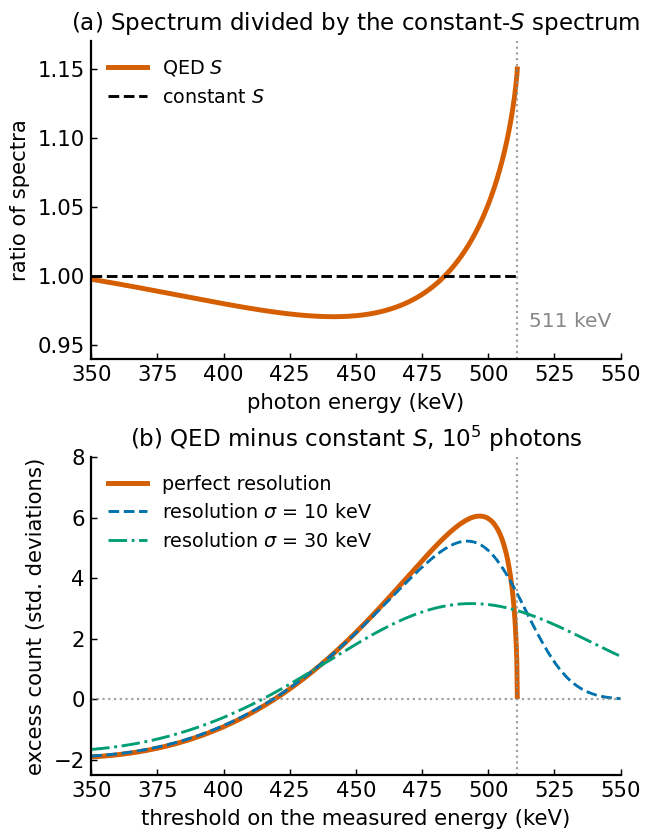

Does orthopositronium's three-photon spectrum reveal the leading-order QED matrix element, or only phase space (constant squared amplitude $S$)? Count photons above a threshold $c$, in units of 511 keV.

Let $p(x)=2x$ be the normalized constant-$S$ spectrum, $r(x)$ the ratio in (a), $P=\int_c^1p\,dx=1-c^2$ and $D=\int_c^1(r-1)p\,dx$. For $N$ independently sampled photons, the separation is

$$Z=\frac{\sqrt N\,D}{\sqrt{P(1-P)}}.$$

Since $D'=-(r-1)p$ and $P'=-p$, setting $Z'=0$ gives

$$r(c)-1=\frac{D}{P}\,\frac{1-2P}{2(1-P)}.$$

For small $P$, the best threshold sits where the local excess is half the mean excess above it.

**Test.** The solid curve in (b) peaks near 497 keV at $Z\approx6.1$. Hence $P\approx0.054$, $D/P\approx0.08$, and the condition requires $r\approx1.04$. Check the orange curve in (a) at that energy. The crossing $r=1$, further left, maximizes $D$, not $Z$.

**Plan.** Compare the dashed and dash-dotted maxima in (b) with $Z=5$: at uniform acceptance, only one resolution suffices at $N=10^5$. The other needs about $10^5(5/3.17)^2\approx2.5\times10^5$ photons, before background. Triple coincidences reject the two-photon 511 keV line, but also lose decays with a soft photon, whose partners lie near the endpoint. So simulate both models' decays through the same detector and selection, taking one random photon per accepted decay. Rebuild $p$ and $r$ from the resulting normalized spectra; the threshold condition still holds, and the new $Z$ sets $N$.